# When a diamond stops cutting the pad

**Student:** A conditioning diamond gets blunt, so its cut rate falls. Why should there be a definite distance at which it stops, instead of a long tail?

**Lecturer:** Because the groove depth reaches zero at a finite flat size, and the wear law reaches that size after a finite distance. Here are the premises.

1. The diamond is a cone, sharp at the start, with its axis normal to the pad. Its half-angle $\theta$ is measured from axis to flank. It slides under a constant load $F$.
2. While the diamond ploughs, the pad carries a vertical load $H$ per unit of horizontally projected area on the front half of the contact disc. The rear half carries none, including the rear half of any flat.
3. Wear cuts the tip off square, leaving a flat of radius $b$. The flanks keep their angle.
4. The worn diamond volume follows Archard's law, $V=kFx$, where $x$ is the sliding distance. The whole load $F$ counts, and the whole volume comes off the tip. In this convention $k$ has the dimension of an inverse pressure.
5. The cut rate $G$ is the pad volume removed per sliding distance. It is a fixed fraction $\beta$ of the groove's cross-section. The pad ahead is level, and the groove keeps the shape of the diamond, without pile-up.

## The contact radius

**Student:** Then I object already. As the tip flattens, the contact must widen to carry the load.

**Lecturer:** Write the balance. Let $a$ be the radius of the contact disc at the level of the pad surface. The front half has projected area $\pi a^2/2$, so

$$F=\frac{\pi a^2}{2}H,\qquad a=\sqrt{\frac{2F}{\pi H}}.$$

The projection of flank plus flat is the same half-disc whatever $b$ is, as long as $b\le a$. Since $F$ and $H$ are constant, $a$ is constant. What changes is the depth: the flank runs from radius $b$ to radius $a$, so

$$d=(a-b)\cot\theta .$$

## The groove

**Student:** So the rate falls in proportion to the depth, as $1-b/a$?

**Lecturer:** No, because the shape of the groove changes too. Seen along the sliding direction, it is a trapezoid with top width $2a$, bottom width $2b$ and height $d$. Its area is

$$A=\frac{2a+2b}{2}\,(a-b)\cot\theta=(a^2-b^2)\cot\theta .$$

For the sharp cone, $b=0$ and $A_0=a^2\cot\theta$. With $G=\beta A$, both $\beta$ and $\cot\theta$ cancel from the ratio:

$$\frac{G}{G_0}=1-\frac{b^2}{a^2}.$$

The flat bottom compensates for part of the lost depth.

## The wear of the tip

**Student:** Now you need $b$ as a function of distance.

**Lecturer:** The missing tip is a cone of base radius $b$ and height $b\cot\theta$, so its volume is

$$V=\frac{\pi b^3}{3}\cot\theta .$$

Set this equal to the Archard volume and insert the load balance:

$$\frac{\pi b^3}{3}\cot\theta=kFx=\frac{\pi a^2}{2}kHx .$$

Multiplying by $3\tan\theta/\pi$ gives

$$b^3=\frac{3}{2}\,kHa^2\tan\theta\;x .$$

The depth vanishes when $b=a$. Call the distance at that moment $X$:

$$a^3=\frac32\,kHa^2\tan\theta\;X
\quad\Longrightarrow\quad
X=\frac{2a}{3kH\tan\theta}.$$

Dividing the equation for $b^3$ by the one for $a^3$ gives $(b/a)^3=x/X$, hence $(b/a)^2=(x/X)^{2/3}$. The cut rate is therefore

$$\boxed{\frac{G}{G_0}=1-\left(\frac{x}{X}\right)^{2/3},\qquad 0\le x\le X,\qquad X=\frac{2a}{3kH\tan\theta}}$$

**Student:** And beyond $X$? Your formula goes negative.

**Lecturer:** Beyond $X$ the flat has $b>a$. Its front half could carry $\pi b^2H/2$, which exceeds $\pi a^2H/2=F$. The load no longer reaches what ploughing requires, so the diamond makes no groove and $G=0$.

## Which load wears the tip?

**Student:** I still distrust premise 4. The flat carries part of the load, and the flank carries the rest. Why charge all of it to the tip?

**Lecturer:** That is a choice of model, and it fixes the exponent. Try yours: let the load on the flat alone wear the tip, and neglect flank wear. By premise 2 that load is $\pi b^2H/2$. Differentiating the tip volume gives $dV=\pi b^2\cot\theta\,db$, so

$$\pi b^2\cot\theta\,\frac{db}{dx}=k\,\frac{\pi b^2}{2}H
\quad\Longrightarrow\quad
\frac{db}{dx}=\frac{kH\tan\theta}{2}=\frac{a}{3X}.$$

Starting from $b=0$, the flat grows linearly, $b=ax/(3X)$, and

$$\frac{G}{G_0}=1-\left(\frac{x}{3X}\right)^2 .$$

With the same $k$, cutting now ends at $3X$. The stopping distance is finite in both models, but the decay law differs. The boxed result belongs to the premise that the full load sets the tip wear.

Tip wear by the full load is compared with tip wear by the load on the flat alone, as $G/G_0$ against $x/X$ with the same $k$, $F$, $H$ and $\theta$. Under the full load the cut rate drops most steeply at the start and is still falling when it reaches zero at $X$. Under the load on the flat alone it hardly changes at first, then falls ever more steeply until cutting ends at $3X$.

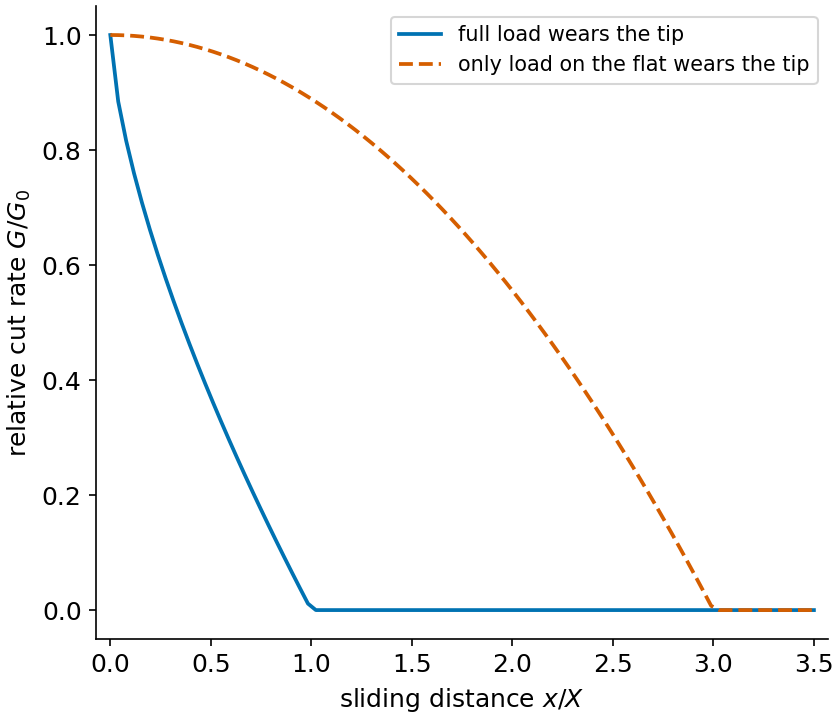

## What the law implies

**Student:** With the full load, then, pressing harder must shorten the cutting distance. Wear is proportional to $F$.

**Lecturer:** The volume that must be worn away grows faster. At the end it is $\pi a^3\cot\theta/3$, and $a^3\propto F^{3/2}$. Dividing by a wear volume per distance proportional to $F$ leaves $F^{1/2}$. Inserting $a$ shows it directly:

$$X=\frac{2}{3kH\tan\theta}\sqrt{\frac{2F}{\pi H}}\;\propto\;F^{1/2}H^{-3/2}$$

at fixed $k$ and $\theta$. A larger load lengthens the cutting distance, and a harder pad shortens it.

**Student:** When is half the cut rate gone?

**Lecturer:** Set $(x/X)^{2/3}=1/2$. Then $x_{1/2}=2^{-3/2}X$, which is less than half of $X$. The early loss is steep because

$$\frac{d}{dx}\frac{G}{G_0}=-\frac{2}{3X}\left(\frac{x}{X}\right)^{-1/3},$$

whose magnitude grows without bound as $x\to0$. A sharp point has little volume to lose, so its flat widens quickly.

**Student:** An infinite slope at the start sounds like an infinite loss.

**Lecturer:** The power $-1/3$ is integrable, so the loss over a short distance stays finite. The pad volume cut over the whole distance is finite too. With $s=x/X$,

$$\int_0^X G\,dx=G_0X\int_0^1\left(1-s^{2/3}\right)ds=G_0X\left(1-\frac35\right)=\frac25\,G_0X .$$

The mean cut rate up to the stop is two fifths of the initial rate.

## A diamond on a hard pad with alumina slurry

**Student:** Put numbers in.

**Lecturer:** Take a model diamond on a hard pad wetted with alumina slurry. All its parameters are assumed: load $F$ = 0.05 N, pad hardness $H$ = 50 MPa, half-angle $\theta$ = 50°, and wear coefficient $k$ = 10⁻¹⁷ m²/N for the diamond in this slurry. The slurry enters the model through $k$.

The load balance gives $a$ = 25.2 µm, and the sharp cone cuts to a depth $a\cot\theta$ = 21.2 µm. The cutting distance is

$X=2a/(3kH\tan\theta)$ = 28.2 km.

At an assumed constant sliding speed of 0.5 m/s, this takes 15.7 hours of conditioning.

**Student:** And after, say, 5 km?

**Lecturer:** The diamond has then covered a fraction 0.177 of its cutting distance. Its flat has the radius $b=a(x/X)^{1/3}$ = 14.2 µm, the groove depth is 9.28 µm, and

$G/G_0=1-(x/X)^{2/3}$ = 0.685.

The fraction of the cut rate already lost, 0.315, is larger than the fraction of the distance covered. At $X$ the flat radius equals $a$, and this model diamond stops cutting.